\section*{The Diophantine equation for superlattice pumps}

\textbf{Student.} A potential that slides along a chain should drag its particles with it. Why should the pumped charge solve an equation in integers instead?

\textbf{Lecturer.} Start from noninteracting spinless fermions at zero temperature on an infinite chain, with the nearest-neighbour Harper Hamiltonian
\begin{equation}
\hat H(\phi)=-J\sum_j\bigl(|j+1\rangle\langle j|+|j\rangle\langle j+1|\bigr)+V\sum_j\cos\Bigl(\frac{2\pi pj}{q}+\phi\Bigr)|j\rangle\langle j| .
\label{harper}
\end{equation}
Here $J,V>0$, and $p$ and $q$ are coprime positive integers with $q\ge3$. The potential repeats after $q$ sites, so there are $q$ bands. Gap $r$ lies above the lowest $r$ of them, and we assume that it stays open, with the Fermi level inside it, for every $\phi$. The phase rises by $2\pi$ as a smooth function of the time $\tau$, starting and ending at rest. We take the adiabatic limit, in which the duration $T$ of this cycle tends to infinity.

Raising $\phi$ moves the potential toward decreasing $j$. We therefore define $t_r$ as the number of particles that cross a bond \emph{toward decreasing} $j$ in one cycle. It is the pumped charge in units of the charge of one particle.

\subsection*{The pumped charge}

\textbf{Student.} Then you need a current. How do you get one out of filled bands?

\textbf{Lecturer.} First reduce the problem to a matrix. Write a Bloch state as $\psi_j=e^{ikj}u_j$, with $u_{j+q}=u_j$ and $k$ in a zone of length $2\pi/q$. On the $q$ components of $u$ define the unitary matrices $(Su)_j=u_{j+1}$ and $(Gu)_j=e^{2\pi ij/q}u_j$. Then \eqref{harper} becomes
\begin{equation}
H(k,\phi)=-J\bigl(e^{ik}S+e^{-ik}S^\dagger\bigr)+\frac V2\bigl(e^{i\phi}G^p+e^{-i\phi}G^{-p}\bigr).
\label{bloch}
\end{equation}
The definitions give $SG=e^{2\pi i/q}GS$, and with it two symmetries:
\begin{equation}
H\Bigl(k+\frac{2\pi}{q},\phi\Bigr)=G^\dagger H(k,\phi)G,\qquad
H\Bigl(k,\phi+\frac{2\pi p}{q}\Bigr)=SH(k,\phi)S^\dagger .
\label{sym}
\end{equation}
The velocity, in sites per unit time, is $\partial_kH/\hbar$. If $\rho(k,\tau)$ projects onto the occupied states, the particle current toward increasing $j$, averaged over the bonds, is
\begin{equation}
I=\frac{1}{2\pi\hbar}\int_0^{2\pi/q}dk\,\mathrm{tr}\,(\rho\,\partial_kH).
\label{current}
\end{equation}
After an adiabatic cycle every site has its initial occupation again, so by particle conservation each bond has passed the same number as this average.

\textbf{Student.} But in the adiabatic limit $\rho$ is the projector $P(k,\phi)$ onto the lowest $r$ levels. Then the integrand is the $k$ derivative of the sum of their energies. That sum is periodic, and your current is zero.

\textbf{Lecturer.} It is zero at that order. With an open gap and smooth driving, the adiabatic theorem gives $\rho=P+\rho_1+O(T^{-2})$, where $\rho_1$ is of order $1/T$. Integrated over the time $T$, the term $\rho_1$ leaves a finite charge, while the remainder leaves none as $T\to\infty$.

Label filled eigenstates by $\alpha$ and empty ones by $\beta$. At first order $\rho^2=\rho$ reads $P\rho_1+\rho_1P=\rho_1$, so $\rho_1$ has no elements between two filled or two empty states. Differentiating $P^2=P$ once shows the same for $\partial_kP$ and $\partial_\phi P$. The equation of motion $i\hbar\dot\rho=[H,\rho]$ becomes $i\hbar\dot\phi\,\partial_\phi P=[H,\rho_1]$, whence
\begin{equation}
\langle\beta|\rho_1|\alpha\rangle=i\hbar\dot\phi\,\frac{\langle\beta|\partial_\phi P|\alpha\rangle}{E_\beta-E_\alpha}.
\label{rho}
\end{equation}
Differentiating $[H,P]=0$ with respect to $\mu=k$ or $\phi$ gives
\begin{equation}
\langle\alpha|\partial_\mu H|\beta\rangle=(E_\alpha-E_\beta)\langle\alpha|\partial_\mu P|\beta\rangle .
\label{dH}
\end{equation}
Multiply the two results. The energy differences cancel:
\begin{equation}
\mathrm{tr}\,(\rho_1\partial_kH)=-i\hbar\dot\phi\sum_{\alpha,\beta}\langle\alpha|\partial_kP|\beta\rangle\langle\beta|\partial_\phi P|\alpha\rangle+\text{c.c.}=-\hbar\dot\phi\,\Omega ,
\end{equation}
where $\Omega=i\,\mathrm{tr}\,(P[\partial_kP,\partial_\phi P])$ is the Berry curvature. Insert this in \eqref{current} and recall the direction in which we count:
\begin{equation}
t_r=-\int_0^T I\,d\tau=\frac{1}{2\pi}\int_0^{2\pi}d\phi\int_0^{2\pi/q}dk\;\Omega .
\label{chern}
\end{equation}

\textbf{Student.} The speed has dropped out, but I see no reason for that integral to be an integer.

\textbf{Lecturer.} Choose a frame: a $q\times r$ matrix $U(k,\phi)$ with orthonormal columns and $P=UU^\dagger$. In keeping with \eqref{sym}, require
\begin{equation}
U(k+2\pi/q,\phi)=G^\dagger U(k,\phi).
\label{bc}
\end{equation}
A smooth frame of this kind can be built as follows. At $\phi=0$, parallel-transport a basis across the zone and spread the unitary mismatch at the end evenly over $k$. Then parallel-transport the result along $\phi$, which preserves \eqref{bc}. The frame need not be periodic in $\phi$. Define
\begin{equation}
A_\mu=i\,\mathrm{tr}\,(U^\dagger\partial_\mu U),\qquad \gamma(\phi)=\int_0^{2\pi/q}A_k\,dk .
\end{equation}
The Berry phase $\gamma$ is a continuous function on the whole $\phi$ axis. Substituting $P=UU^\dagger$ gives $\Omega=\partial_kA_\phi-\partial_\phi A_k$. By \eqref{bc}, $A_\phi$ is periodic in $k$, so the integral of $\Omega$ over the zone is $-d\gamma/d\phi$. Since $\Omega$ has period $2\pi$ in $\phi$, equation \eqref{chern} says, for any starting phase,
\begin{equation}
\gamma(\phi+2\pi)-\gamma(\phi)=-2\pi t_r .
\label{wind}
\end{equation}
Two frames that span the same space and obey \eqref{bc} differ by a unitary $r\times r$ matrix $w(k)$ that is periodic in $k$. Their Berry phases differ by $i\int dk\,\partial_k\ln\det w$, which is a multiple of $2\pi$ because $\det w$ goes round the unit circle a whole number of times. The frames at $\phi$ and $\phi+2\pi$ are such a pair. Hence $t_r$ is an integer, the Chern number of the filled bands.

\subsection*{The equation in integers}

\textbf{Student.} So far it could be any integer. Where do $p$ and $r$ come in?

\textbf{Lecturer.} Through the second symmetry in \eqref{sym}. Advancing the phase by $2\pi p/q$ is the same as translating the chain by one site, so $SU(k,\phi)$ spans the filled space at the phase $\phi+2\pi p/q$.

\textbf{Student.} But $S$ is independent of $k$. It cancels in $A_k$, and the Berry phase does not change.

\textbf{Lecturer.} That frame violates \eqref{bc}, because $SG^\dagger=e^{-2\pi i/q}G^\dagger S$. The factor $e^{ik}$ repairs it. With $\tilde U(k)=e^{ik}SU(k,\phi)$ we have
\begin{equation}
\tilde U(k+2\pi/q)=e^{ik}e^{2\pi i/q}SG^\dagger U(k,\phi)=G^\dagger\tilde U(k).
\end{equation}
Each of the $r$ columns now contributes an extra $i\,e^{-ik}\partial_ke^{ik}=-1$ to the connection, so $\tilde A_k=A_k-r$. The Berry phase of $\tilde U$ is thus $\gamma(\phi)-2\pi r/q$. Our smooth frame at $\phi+2\pi p/q$ spans the same space, so its Berry phase differs from this by a multiple of $2\pi$:
\begin{equation}
\gamma\Bigl(\phi+\frac{2\pi p}{q}\Bigr)-\gamma(\phi)=-\frac{2\pi r}{q}+2\pi s_r,\qquad s_r\ \text{an integer}.
\label{step}
\end{equation}

\textbf{Student.} That integer could change with $\phi$.

\textbf{Lecturer.} The left side is continuous in $\phi$, and a continuous integer is constant. So apply \eqref{step} $q$ times in succession. The phase advances by $2\pi p$, and $\gamma$ changes by $-2\pi r+2\pi qs_r$. The same advance consists of $p$ full cycles, for which \eqref{wind} gives $-2\pi pt_r$. Equating the two changes gives the Diophantine equation
\begin{equation}
r=q\,s_r+p\,t_r .
\label{dio}
\end{equation}
Now compare your picture of dragging. There are $r/q$ particles per site, and the cosine moves by $q/p$ sites per cycle, so rigid dragging would carry $r/p$ particles past a bond. Equation \eqref{dio} gives $t_r=(r-qs_r)/p$. Your picture is the case $s_r=0$, which is impossible unless $p$ divides $r$.

\subsection*{Which solution is realised}

\textbf{Student.} One equation cannot fix two unknowns. If $(s_r,t_r)$ solves it, so does $(s_r-p,\,t_r+q)$.

\textbf{Lecturer.} Yes: since $p$ and $q$ are coprime, \eqref{dio} fixes $t_r$ modulo $q$. To select one solution we use the nearest-neighbour dispersion. Let $n$ be the solution of $pn\equiv r\pmod q$ with the smallest modulus, so that $|n|\le q/2$. Equality requires $q$ even, hence $p$ odd and $r=q/2$. Set that case aside for now. We shall show that $t_r=n$, beginning with weak modulation.

At $V=0$ the eigenstates are plane waves with energy $\varepsilon(\kappa)=-2J\cos\kappa$, where $\kappa$ differs from $k$ by a multiple of $2\pi/q$ and is taken between $-\pi$ and $\pi$. The energy rises with $|\kappa|$, so the $r$ filled waves are those with $|\kappa|<\pi r/q$. Filled and empty levels meet at a single point of the zone. Near it, call the two waves $|\pm\rangle$, with $\kappa=\pm\pi r/q+\delta$, and fix a narrow window $|\delta|\le\delta_0$.

In \eqref{bloch} the term $(V/2)e^{i\phi}G^p$ raises $\kappa$ by $2\pi p/q$, and its adjoint lowers it. The modulation thus links the $q$ waves into a ring. Going from $|-\rangle$ to $|+\rangle$ takes $|n|$ steps one way round, and $q-|n|>|n|$ steps the other way. Degenerate perturbation theory gives, apart from a multiple of the unit matrix, the effective Hamiltonian of the pair $|+\rangle,|-\rangle$:
\begin{equation}
h=\begin{pmatrix}\xi&\Delta\\ \Delta^*&-\xi\end{pmatrix},\qquad
\xi\to2J\sin\frac{\pi r}{q}\,\sin\delta\quad(V\to0).
\end{equation}
The shorter path supplies the leading coupling. At $\delta=0$,
\begin{equation}
\Delta=\frac{(V/2)^{|n|}\,e^{in\phi}}{\prod_{l=1}^{|n|-1}\bigl[\varepsilon(\pi r/q)-\varepsilon(\kappa_l)\bigr]}+O(V^{|n|+1}),
\label{coupling}
\end{equation}
where $\kappa_l=-\pi r/q+2\pi pl\,\mathrm{sgn}(n)/q$ and an empty product equals one.

\textbf{Student.} Could that leading term cancel, or a denominator vanish?

\textbf{Lecturer.} There is a single shortest path, so it has nothing to cancel against. The intermediate waves differ from $\pm\pi r/q$ modulo $2\pi$, so their cosines differ from $\cos(\pi r/q)$ and no denominator vanishes. For small $V$ and $\delta_0$, therefore, $\Delta$ has no zero in the window, and its phase $\chi$ grows by $2\pi n$ in a cycle.

Put $\cos\theta=-\xi/\sqrt{\xi^2+|\Delta|^2}$ with $0<\theta<\pi$. The lower eigenvector of $h$ and its connection are
\begin{equation}
|u\rangle=\cos\frac\theta2\,|+\rangle-e^{-i\chi}\sin\frac\theta2\,|-\rangle,\qquad
i\langle u|\partial_\phi u\rangle=\sin^2\frac\theta2\;\partial_\phi\chi .
\end{equation}
This vector is smooth in the window and periodic in $\phi$. By Stokes' theorem, its Berry flux is the difference of the integrals of this connection along the two edges. As $V\to0$, $\theta$ tends to $0$ at $-\delta_0$ and to $\pi$ at $+\delta_0$, so
\begin{equation}
\int_0^{2\pi}d\phi\,\Bigl[\sin^2\frac\theta2\;\partial_\phi\chi\Bigr]_{-\delta_0}^{+\delta_0}\longrightarrow2\pi n .
\end{equation}
The change of basis that produces $h$ is periodic in $\phi$ and tends to the identity, so it adds nothing in this limit. The projector onto the other filled levels in the window, and $P$ outside it, tend smoothly to projectors independent of $\phi$, so their flux tends to zero. Thus $t_r\to n$, and being an integer it equals $n$ for all sufficiently small $V$.

\textbf{Student.} That is a result for weak modulation. A gap might close as $V$ grows, and $t_r$ could jump.

\textbf{Lecturer.} Here we use the open-gap theorem of van Mouche and of Choi, Elliott and Yui. For the model \eqref{harper} with nonzero $J$ and $V$ and coprime $p$ and $q$, the bands, each taken over all $k$ and $\phi$, are disjoint, except that the two central bands touch when $q$ is even. The exception is $r=q/2$, which our premise of an open gap excludes. In every other gap the integral \eqref{chern} is continuous in $V$, hence constant. For all $V>0$, then, $t_r=n$: the pumped charge is the unique solution of \eqref{dio} with
\begin{equation}
|t_r|\le q/2 ,
\label{bound}
\end{equation}
and equality does not occur in an open gap.

\subsection*{Three bands}

\textbf{Student.} I want to see the gaps stay open in one case without that theorem.

\textbf{Lecturer.} Expand $\det(E-H)$ in harmonics of $k$ and $\phi$. Each entry is of first degree in $e^{\pm ik}$ and $e^{\pm i\phi}$, so the moduli of the two harmonic orders add up to at most $q$. By \eqref{sym} and coprimality, both orders are multiples of $q$. What survives is a polynomial $F(E)$, the two hopping loops around the cell, and the highest harmonic of the product of diagonal entries:
\begin{equation}
\det(E-H)=F(E)-2(-J)^q\cos qk-2(V/2)^q\cos q\phi .
\label{chambers}
\end{equation}
Each eigenvalue is monotonic in the sum of the two cosine terms, since a multiple root at an interior value of that sum would turn into complex roots under a small change. The band edges therefore occur where $k$ and $\phi$ are each $0$ or $\pi/q$.

For $p/q=1/3$ the determinant gives $F(E)=E^3-3B^2E$ with $B^2=J^2+V^2/4$, so $F(\mp B)=\pm2B^3$. The cosine terms together are at most $2J^3+2(V/2)^3<2B^3$ in modulus. Hence the determinant is positive at $E=-B$ and negative at $E=B$ for all $k$ and $\phi$. These two energies separate the three roots, and both gaps are open. Equations \eqref{dio} and \eqref{bound} give
\begin{equation}
(s_1,t_1)=(0,1),\qquad (s_2,t_2)=(1,-1).
\end{equation}
With no band filled or all three filled, $P$ is constant, so $t_0=t_3=0$. The connection $A_\mu$ is a sum over separated bands, so band $r$ pumps $t_r-t_{r-1}$. From the bottom up, the bands pump
\begin{equation}
1,\quad-2,\quad1 .
\end{equation}

\textbf{Student.} Then with two bands filled the particles move against the potential.

\textbf{Lecturer.} They do. Divide \eqref{dio} by $q$ for that gap: $2/3=1-1/3$. This is a full lattice, which pumps nothing, minus one hole per cell. Carrying that hole along with the potential moves one particle the opposite way.

\subsection*{A sliding moir\'e pattern}

\textbf{Student.} How does this apply to graphene sliding on hBN? The two lattices have different periods, and what moves is a layer.

\textbf{Lecturer.} Reduce the pair to a one-dimensional model, to which all the following numbers belong. The graphene layer is the chain, with sites at $x=ja$, an assumed spacing $a=$ 0.25 nm and an assumed hopping $J=$ 2.5 eV. The hBN layer is a rigid potential $V\cos[2\pi(x-d)/b]$, displaced by $d$, with an assumed amplitude $V=$ 50 meV. Assume also that $q=$ 51 chain spacings equal $q-1$ periods $b$. Then $b=$ 0.255 nm, and the moir\'e period is $qa=$ 12.75 nm. Since $a/b=1-1/q$, the potential on the sites is
\begin{equation}
V\cos\Bigl(2\pi j-\frac{2\pi j}{q}-\frac{2\pi d}{b}\Bigr)=V\cos\Bigl(\frac{2\pi j}{q}+\frac{2\pi d}{b}\Bigr).
\end{equation}
This is \eqref{harper} with $p=1$ and $\phi=2\pi d/b$. Sliding the layer forward by $b$ makes one cycle and moves the moir\'e pattern backward by $qa$.

Fill the chain with electrons of charge $-e$, treating the two spin states as independent copies, and put the Fermi level in gap $r=2$. Diagonalising \eqref{bloch} at the band edges given by \eqref{chambers} yields a gap $E_g=$ 21.8 meV. Equations \eqref{dio} and \eqref{bound} give $s_2=0$ and $t_2=2$. Four electrons therefore move backward per cycle, which is a charge $4e$ carried forward. At a sliding speed $v=$ 1 m/s, the mean adiabatic electric current in the direction of sliding is
\begin{equation}
\bar I_e=\frac{2e\,t_r\,v}{b},
\end{equation}
or 2.51 nA.

\textbf{Student.} You took $T\to\infty$, and now you quote a finite speed. How large is $\rho_1$?

\textbf{Lecturer.} The norm of $\partial_\phi H$ is at most $V$, so \eqref{rho} and \eqref{dH} bound every element of $\rho_1$ by $\hbar\dot\phi V/E_g^2$. With $\dot\phi=2\pi v/b$ this bound is 0.0017, well below one.

Finally, move the Fermi level to gap $r=q-2$, which is gap number 49. It has the same width, because $H(k+\pi,\phi+\pi)=-H(k,\phi)$. Rigid dragging would carry 49 electrons per spin backward in each cycle, but that violates \eqref{bound}. The admissible solution is $s_r=1$ and $t_r=-2$, so the same sliding motion drives the reversed current, −2.51 nA.

The pumped charge $t_r$ is plotted for every gap of this chain, with $p=1$ and $q=$ 51, together with the lines on which \eqref{dio} holds for $s_r=0$ and $s_r=1$. Below half filling the bound $|t_r|\le q/2$ selects the first line, which is your rigid dragging; above it the bound selects the second, where the $q-r$ holes per cell are dragged instead. The charge therefore jumps from 25 to -25 between the two gaps on either side of the central band.

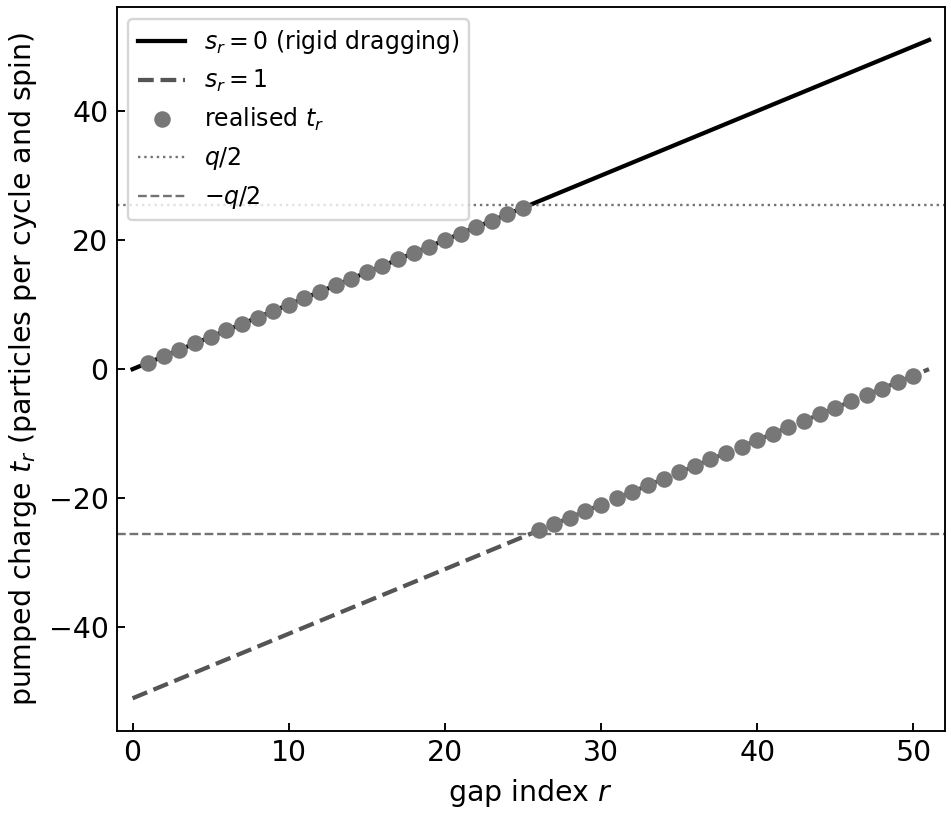

